The Bjerrum association constant

1. Premises and conventions

SI units are used: e is the elementary charge, ε₀ the vacuum permittivity, kB the Boltzmann constant and T the temperature. Concentrations are number densities. The symbol ∫[α, β] denotes the definite integral from α to β.

P1. Cations of charge z₊e and anions of charge z₋e, with z₊ > 0 > z₋, occupy a volume V of a uniform medium of static relative permittivity ε. Their positions are continuous and obey classical equilibrium statistics.

P2. A cation and an anion cannot come closer than a contact distance a. At a separation r ≥ a their energy is the Coulomb energy

u(r) = −|z₊z₋| e²/(4πε₀εr).   (1)

P3. Each ion carries a statistical weight per unit volume, ζ₊ or ζ₋, which collects its momentum integral and its internal states. This weight does not depend on position and is unchanged by pairing.

P4. The system is dilute. A cation and an anion closer than a cut-off q, fixed in section 2, count as one pair. Free cations, free anions and pairs form an ideal mixture: the interaction inside a pair is kept, while all other interactions, excluded volumes and clusters of three or more ions are omitted. The container is large compared with q, and wall effects are dropped.

The results below hold under P1 to P4. Define the Bjerrum length lB, its multiple λ and the coupling parameter b by

lB = e²/(4πε₀εkBT),   λ = |z₊z₋| lB,   b = λ/a.   (2)

Equation (1) then reads u(r)/(kBT) = −λ/r. Hence b is the binding energy at contact in units of kBT.

2. Counting opposite ions and choosing the cut-off

Place a cation at the origin. The positions of an anion at distances between r and r + dr fill a shell of volume 4πr² dr. By P1 and P2 each of them has the Boltzmann factor exp(−u/kBT) = exp(λ/r). The statistical weight of the shell is therefore

4π w(r) dr,   with w(r) = r² exp(λ/r) for r ≥ a,   (3)

and it is zero for r < a.

Since w(r) > r², the integral of w diverges as its upper limit goes to infinity. A finite weight for the pair thus requires a cut-off. To choose one, differentiate:

dw/dr = 2r exp(λ/r) − λ exp(λ/r) = (2r − λ) exp(λ/r).

The derivative is negative for r < λ/2, where the fall of the Boltzmann factor outweighs the growth of the shell. It is positive for r > λ/2, where the growth of the shell prevails. So w has a single minimum, and Bjerrum's convention takes this minimum as the cut-off:

q = λ/2 = |z₊z₋| lB/2.   (4)

At this distance u(q) = −2kBT. A pair is therefore a cation and an anion bound by more than 2kBT.

The range a ≤ r < q exists if λ/2 > a, that is, if b > 2. For b ≤ 2 the convention counts no pairs, and the association constant is set to zero. From here on b > 2.

3. The law of mass action

By P3 and P4 the partition functions of one free cation and one free anion are

Z₊ = ζ₊V,   Z₋ = ζ₋V.

For a pair, integrate over the position of the cation and over the position of the anion relative to it. The first integral gives V. The second is the sum of the shell weights (3) from a to q. The two partners are of different species, so no symmetry factor enters, and

Zₚ = ζ₊ζ₋VK,   with K = 4π ∫[a, q] r² exp(λ/r) dr.   (5)

An ideal mixture of Nᵢ particles of each kind i (free cation, free anion, pair) has the partition function Πᵢ Zᵢ^Nᵢ/Nᵢ!. For large Nᵢ, Stirling's formula ln N! ≈ N ln N − N gives the Helmholtz free energy

F = kBT Σᵢ Nᵢ [ln(Nᵢ/Zᵢ) − 1].

The chemical potentials follow by differentiation at fixed T and V:

μᵢ = ∂F/∂Nᵢ = kBT ln(Nᵢ/Zᵢ).

Forming one pair removes one free cation and one free anion, and so changes F by μₚ − μ₊ − μ₋. At equilibrium F is a minimum and this change vanishes. Taking the exponential of the condition gives

Nₚ/(N₊N₋) = Zₚ/(Z₊Z₋) = K/V,

where the weights ζ₊ and ζ₋ have cancelled. With the densities nᵢ = Nᵢ/V this becomes

nₚ/(n₊n₋) = K.   (6)

The integral K in (5) is thus the association constant. It has the dimension of a volume, and Kn₋ is the number of pairs per free cation. If molar concentrations nᵢ/NA are used, with NA the Avogadro constant, the constant is NA·K.

4. Reduction to one dimensionless integral

Substitute y = λ/r, the binding energy at distance r in units of kBT. Then

r = λ/y,   dr = −λ dy/y²,   r² dr = −λ³ y⁻⁴ dy.

The lower limit r = a becomes y = b. By (4) the upper limit r = q becomes y = 2. Reversing the limits removes the minus sign, and (5) turns into

K = 4π (|z₊z₋| lB)³ Q(b),   Q(b) = ∫[2, b] exp(y) y⁻⁴ dy.   (7)

This is the Bjerrum association constant. Because Q(2) = 0, it joins continuously onto the value K = 0 adopted for b ≤ 2.

To evaluate Q, integrate by parts. For an integer m ≥ 2,

∫ exp(y) y⁻ᵐ dy = −exp(y) y¹⁻ᵐ/(m − 1) + [1/(m − 1)] ∫ exp(y) y¹⁻ᵐ dy.

Applying this with m = 4, 3 and 2 gives

∫ exp(y) y⁻⁴ dy = −exp(y)/(3y³) + (1/3) ∫ exp(y) y⁻³ dy,

∫ exp(y) y⁻³ dy = −exp(y)/(2y²) + (1/2) ∫ exp(y) y⁻² dy,

∫ exp(y) y⁻² dy = −exp(y)/y + Ei(y).

Here Ei is the exponential integral, whose derivative is exp(y)/y. Inserting each line into the one above it yields

Q(b) = G(b) − G(2),   G(y) = (1/6) [Ei(y) − exp(y) (1/y + 1/y² + 2/y³)].   (8)

5. The limit of large b

Compare Q(b) with H(b) = exp(b)/b⁴. Their derivatives are

Q′(b) = exp(b)/b⁴,   H′(b) = (1 − 4/b) exp(b)/b⁴.

H tends to infinity with b, and H′ is positive for b > 4, so l'Hôpital's rule applies:

lim Q/H = lim Q′/H′ = lim 1/(1 − 4/b) = 1   as b → ∞.

Replace Q by H in (7) and use λ = ab, so that 4πλ³H = 4πa³b³ exp(b)/b⁴. The result is

K/K∞ → 1 as b → ∞,   with K∞ = 4πa³ exp(b)/b.   (9)

The first correction follows in the same way. The difference Q − H has the derivative 4 exp(b)/b⁵, and the function H/b = exp(b)/b⁵ has the derivative (1 − 5/b) exp(b)/b⁵. The ratio of these derivatives tends to 4, so b(Q/H − 1) → 4. Since Q/H = K/K∞,

K = K∞ [1 + 4/b + o(1/b)],   (10)

where o(1/b) denotes a remainder that vanishes faster than 1/b.

The full constant from (7) and (8) is compared with the approximation 1 + 4/b in the plot of K/K∞, a ratio that depends on b alone. It rises from zero at b = 2 to a maximum of more than 3 between b = 5 and b = 6, and then falls slowly towards 1, staying above 1 + 4/b. At b = 23.69, the marked value for the NaCl example of section 7, the ratio is still 1.22, against 1.17 from the approximation.

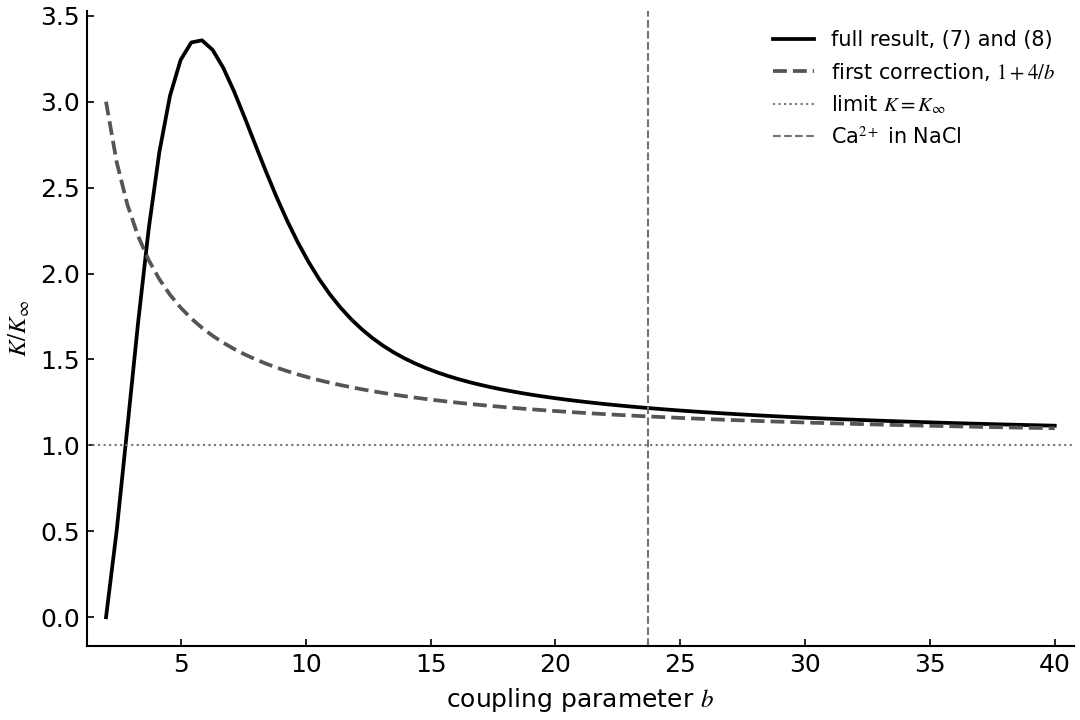

The form of K∞ can be traced to the region near contact. Put r = a + s. To first order in s the exponent is λ/r = b − bs/a. With this exponent and with r² replaced by a², the integral over s is

4πa² ∫[0, ∞] exp(b − bs/a) ds = 4πa² (a/b) exp(b) = K∞.

So K∞ is the volume of a shell of area 4πa² and thickness a/b, multiplied by the Boltzmann factor at contact.

The limit (9) does not depend on placing the cut-off at the minimum of w. Move it from q to σq, with σ a fixed positive number and σq > a. The lower limit in (7) becomes 2/σ, and K changes by the fraction

ΔK/K = [1/Q(b)] ∫[2/σ, 2] exp(y) y⁻⁴ dy.   (11)

The integral in (11) does not contain b, whereas Q(b) grows without bound. The fraction therefore tends to zero as b → ∞.

6. The fraction of free ions

Take z₊ = −z₋, and let each species have the total density n. If a fraction f of each is free, then n₊ = n₋ = fn and nₚ = (1 − f)n. Equation (6) becomes

1 − f = Kn f².

The positive root of this quadratic is [√(1 + 4Kn) − 1]/(2Kn). Multiplying numerator and denominator by √(1 + 4Kn) + 1 gives

f = 2/[1 + √(1 + 4Kn)].   (12)

The free fraction tends to 1 as Kn → 0 and falls steadily as Kn grows. It equals 1/2 at Kn = 2.

7. Illustration: Ca²⁺ impurities and cation vacancies in NaCl

Consider rock-salt NaCl at T = 300 K, with Ca²⁺ on a fraction x = 10⁻⁶ of the cation sites. The compiled values at this temperature are the cubic lattice constant d = 5.64 Å (Wikipedia) and the static dielectric constant ε = 5.895 (Andeen 1970).

The perfect crystal plays the part of the medium, so charges are counted relative to it. A Ca²⁺ ion in place of Na⁺ has the effective charge +e, and a missing Na⁺ ion has the effective charge −e. Thus |z₊z₋| = 1 and λ = lB.

The model assumes that each impurity is compensated by one cation vacancy, that no other defects are present, and that the defects are in equilibrium and obey P1 to P4. In the rock-salt structure the cation sites form a face-centred cubic lattice with four sites per cube of edge d. The contact distance is assumed to be the nearest-neighbour distance of that lattice, a = d/√2, and (1) is assumed to hold down to it. The numbers that follow are those of this model.

The lengths and the coupling parameter, from (2) and (4), are

a = 3.99 Å,   lB = 94.5 Å,   q = 47.2 Å,   b = 23.69.

The binding energy at contact is bkBT = 0.612 eV. Since b > 2, equations (8) and (7) apply and give

Q(b) = 7.53 × 10⁴,   K = 7.98 × 10⁻¹³ cm³.

The limiting form (9) gives K∞ = 6.55 × 10⁻¹³ cm³. The ratio K/K∞ is 1.22, of which the terms 1 + 4/b in (10) supply 1.17. By (11), doubling the cut-off raises K by the fraction 1.4 × 10⁻⁵.

The density of cation sites is nₛ = 4/d³ = 2.23 × 10²² cm⁻³, so n = x nₛ = 2.23 × 10¹⁶ cm⁻³. At this mean density a sphere of radius q contains (4π/3)q³n = 0.0098 impurities, a number small compared with 1, in keeping with the dilution required in P4. Equation (12) then gives

Kn = 1.78 × 10⁴,   f = 0.747 %.

The density of free vacancies is fn = 1.67 × 10¹⁴ cm⁻³. Half of the impurities would be free at the site fraction x = 2/(Knₛ) = 1.1 × 10⁻¹⁰.

These values rest on the continuous positions of P1. If the vacancy is confined instead to cation sites, each of volume d³/4, the integral in (5) becomes the sum of (d³/4) exp(λ/r) over the sites with a ≤ r < q. The 12 nearest sites lie at (d/2)(±1, ±1, 0) and its permutations, and they contribute

K₁ = 3d³ exp(b) = 6√2 a³ exp(b) = 1.05 × 10⁻¹¹ cm³,

which is 13.1 times the continuum value. All further terms are positive, so by (12) the free fraction for discrete sites is at most 0.21 %. With either way of counting, more than 99 in 100 of the model's Ca²⁺ impurities are bound to a cation vacancy.